## Corner exponents for diffusion-limited oxidation

A hexagonal silicon pillar has vertical edges at which the silicon fills an angle of 120°. The aim is to find how the oxidant flux into the silicon depends on the distance $r$ from such an edge. The derivation treats a general corner first.

### Premises and conventions

1. The edge is straight and nothing varies along it. Near the edge the oxide fills the wedge $0<\theta<w$, $0<r<R$, with $0<w<2\pi$. Silicon fills the remaining angle $2\pi-w$.
2. The diffusivity $D$ is uniform, oxidant is neither created nor lost inside the oxide, and the concentration $C$ is quasi-steady. The flux is evaluated at one instant, with the interface held in place.
3. The reaction at the interface is of first order with a uniform rate constant $k$ (a velocity). The flux $J$ is counted positive into the silicon.
4. $C$ is positive inside the oxide and bounded.

Premise 2 gives Laplace's equation, and premise 3 equates the arriving flux with the consumed flux:

$$\nabla^2C=0,\qquad J=D\,\partial_nC=kC\ \text{ on both walls}.$$

Here $\partial_n$ is the derivative pointing from the wall into the oxide. At $\theta=0$ it is $(1/r)\,\partial_\theta$, and at $\theta=w$ it is $-(1/r)\,\partial_\theta$. Two abbreviations shorten the work:

$$\ell=\frac{D}{k},\qquad \nu=\frac{\pi}{w}.$$

The wall condition then reads $C=\ell\,\partial_nC$.

### Step 1: the fast-reaction limit

**Predict:** what does the wall condition become when $k\to\infty$ at fixed $D$?

Then $\ell\to0$, and the condition becomes $C=0$ on both walls. The functions $\sin(n\nu\theta)$ with integer $n\ge1$ vanish on both walls and form a complete set on $0<\theta<w$. Project $C$ onto them:

$$c_n(r)=\frac{2}{w}\int_0^w C(r,\theta)\sin(n\nu\theta)\,d\theta .$$

Laplace's equation in polar coordinates is $\partial_r^2C+\partial_rC/r+\partial_\theta^2C/r^2=0$. Multiply it by $\sin(n\nu\theta)$ and integrate the last term by parts twice. The boundary terms vanish because both the sine and $C$ are zero on the walls. What remains is

$$c_n''+\frac{c_n'}{r}-\frac{n^2\nu^2}{r^2}c_n=0,$$

with the solutions $r^{n\nu}$ and $r^{-n\nu}$.

**Predict:** which of the two survives at the corner?

Since $C$ is bounded, so is $c_n$, and $r^{-n\nu}$ is excluded. Hence

$$C=\sum_{n\ge1}b_n\,r^{n\nu}\sin(n\nu\theta).$$

If $C\le C_{\max}$, the projection gives $|c_n|/2\le C_{\max}$, so $|b_n|/2\le C_{\max}R^{-n\nu}$. The series and its derivatives therefore converge for $r<R$, and it may be differentiated term by term.

### Step 2: the corner exponent

The term with the smallest power dominates as $r\to0$, provided that its coefficient $A=b_1$ is not zero. It is not: both $C$ and $\sin(\nu\theta)$ are positive inside the wedge, so the projection integral for $n=1$ is positive. Thus

$$C\simeq A\,r^{\nu}\sin(\nu\theta),\qquad A>0.$$

**Predict:** does the flux have the same exponent as the concentration?

The normal derivative carries a factor $1/r$, which lowers the exponent by one. At either wall

$$\boxed{J\simeq D A\,\nu\,r^{\nu-1}=DA\,\frac{\pi}{w}\,r^{\pi/w-1}}$$

The angle in this formula is that of the oxide, not that of the silicon.

| Silicon corner | Oxide angle $w$ | $\nu$ | Flux near the corner |
|---|---|---|---|
| convex, right angle | $3\pi/2$ | $2/3$ | $r^{-1/3}$ |
| convex, hexagonal pillar | $4\pi/3$ | $3/4$ | $r^{-1/4}$ |
| flat face | $\pi$ | $1$ | constant |
| concave, right angle | $\pi/2$ | $2$ | $r$ |

For the pillar edge the flux diverges, yet the oxidant consumed per unit edge length on one flank between the edge and $r$ is finite:

$$\int_0^rJ\,dr'=DA\,r^{3/4}.$$

Step 2 gives the leading wall flux in the fast-reaction limit, plotted here for the four silicon corners of the table, with each curve divided by its own value at a fixed distance $r_0$ from the edge. Toward the edge the flux rises at both convex corners, more steeply at the right angle than at the pillar edge. It stays constant on the flat face and falls toward zero in the concave corner.

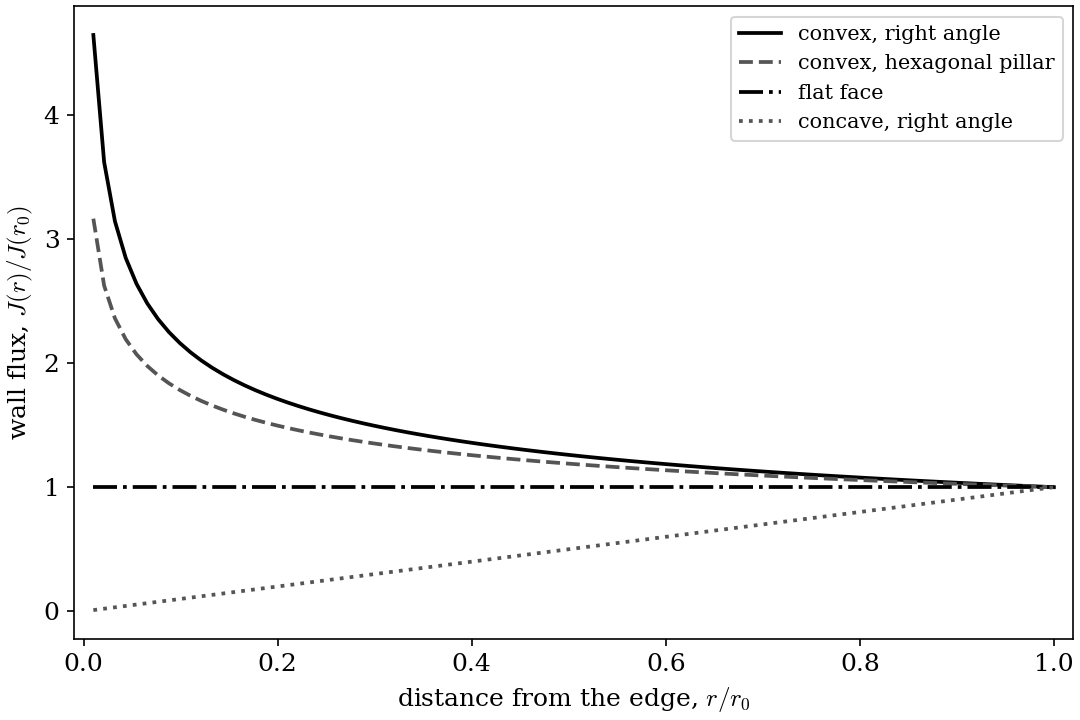

### Step 3: what a finite reaction rate does at the edge

**Predict:** can the flux still diverge when $k$ is finite?

No. The wall flux is $J=kC$, and $C$ is bounded. To find the form of $C$ at the edge, add the premise that the field is mirror-symmetric about the bisector $\theta=w/2$.

In the wall condition $\partial_nC=C/\ell$, the right side has one more power of $r$ than the left side for any given term of $C$. The leading term as $r\to0$ therefore has $\partial_nC=0$. The bounded symmetric harmonic functions with this property are a constant and $r^{n\nu}\cos(n\nu\theta)$ with even $n\ge2$. Each of the latter changes sign within the wedge, so none can lead a positive field. The leading term is a constant $C_c>0$.

The next term must supply the normal derivative $C_c/\ell$. The function $r\cos(\theta-w/2)$ is harmonic and has normal derivative $\sin(w/2)$ on both walls. Therefore

$$C\simeq C_c\left[1+\frac{r}{\ell}\,\frac{\cos(\theta-w/2)}{\sin(w/2)}\right],\qquad
J\simeq kC_c\left[1+\frac{r}{\ell}\cot\frac w2\right].$$

The omitted terms are of higher order than $r$, because $w<2\pi$ makes $2\nu>1$. At the pillar edge $\cot(w/2)=-1/\sqrt3$: the flux starts at the finite value $kC_c$ and falls along the flank.

### Step 4: recovery of the power law farther out

Now take $\ell\ll r<R$ and let the lowest mode, $C_0=Ar^\nu\sin(\nu\theta)$, feed the corner from outside. Write $C=C_0+C_1+\dots$ in increasing order of $\ell/r$.

**Predict:** what wall value must $C_1$ have?

To first order in $\ell$, the wall condition gives $C_1=\ell\,\partial_nC_0=\ell A\nu r^{\nu-1}$. A symmetric harmonic function with this power of $r$ is a multiple of $r^{\nu-1}\cos[(\nu-1)(\theta-w/2)]$. On the walls its cosine is $\cos(\pi/2-w/2)=\sin(w/2)$, so

$$C_1=\frac{\ell A\nu}{\sin(w/2)}\,r^{\nu-1}\cos\!\left[(\nu-1)\left(\theta-\frac w2\right)\right].$$

Modes $r^{-n\nu}\sin(n\nu\theta)$ may also be generated by the edge. With $\ell$ as the sole length of the corner problem, they enter at relative order $(\ell/r)^{(n+1)\nu}$. This is beyond first order, again because $2\nu>1$. Differentiating $C_0+C_1$ at the wall gives

$$\boxed{J\simeq DA\nu\,r^{\nu-1}\left[1+(\nu-1)\cot\!\left(\frac w2\right)\frac{\ell}{r}\right]}$$

For the pillar edge the bracket is $1+\ell/(4\sqrt3\,r)$.

### Step 5: the crossover length

Let $u(\rho,\theta)$ solve the corner problem with $\ell=1$ and far field $\rho^\nu\sin(\nu\theta)$. Then $C=A\ell^\nu u(r/\ell,\theta)$ solves it for any $\ell$, with far field $Ar^\nu\sin(\nu\theta)$. Writing $g$ for the edge value of $u$, one finds

$$C_c=gA\ell^\nu,\qquad J(0)=kC_c=gDA\,\ell^{\nu-1}.$$

**Predict:** where does the edge value meet the power law?

Equating $gDA\ell^{\nu-1}$ with $DA\nu r^{\nu-1}$ gives, for $\nu\ne1$,

$$r_\times=\ell\left(\frac{\nu}{g}\right)^{1/(1-\nu)} .$$

The cutoff radius is thus proportional to $D/k$, with a factor set by the angle. At the pillar edge, $J(0)\propto \ell^{-1/4}$ at fixed $D$ and $A$, so the edge flux grows as $k^{1/4}$.

The right-angled concave corner provides a closed-form check. With $x$ and $y$ measured along its walls,

$$C=\nu A(x+\ell)(y+\ell),\qquad \nu=\frac{\pi}{w}=2,$$

is harmonic and satisfies $C=\ell\,\partial_nC$ on both walls. Its far field is $\nu Axy=Ar^\nu\sin(\nu\theta)$, as required. On the wall $y=0$ the flux is $J=\nu DA(x+\ell)$. This agrees with the boxed formula of Step 4 for $w=\pi/2$. Here $g=\nu$, and the power law meets the edge value at $r=\ell$. A finite $k$ replaces the zero of the flux by $\nu DA\ell$.

### Numerical illustration: an edge of a hexagonal pillar

Take a model pillar with the edge angle of 120° and assumed values $D=$ 2 × 10⁻⁸ cm²/s and $k=$ 0.01 cm/s. Let the lowest mode feed the edge, and let the wedge extend beyond both chosen distances, $r_1=$ 200 nm and $r_2=$ 800 nm.

**Predict:** which two numbers fix the flux ratio in the fast-reaction limit?

They are $r_1/r_2$ and the exponent. The oxide angle is 240°, so $\nu-1=-1/4$ and

$$\frac{J(r_1)}{J(r_2)}=\left(\frac{r_1}{r_2}\right)^{-1/4}.$$

This ratio is 1.414. For the assumed finite $k$, the crossover scale is $\ell=D/k=$ 20 nm, which is smaller than both distances. The brackets of Step 4 are 1.0144 at $r_1$ and 1.0036 at $r_2$. Including them gives

$$\frac{J(r_1)}{J(r_2)}=\left(\frac{r_1}{r_2}\right)^{-1/4}
\frac{1+\ell/(4\sqrt3\,r_1)}{1+\ell/(4\sqrt3\,r_2)}.$$

In this model, **the flux at $r_1$ is 1.429 times the flux at $r_2$**, to first order in $\ell/r$.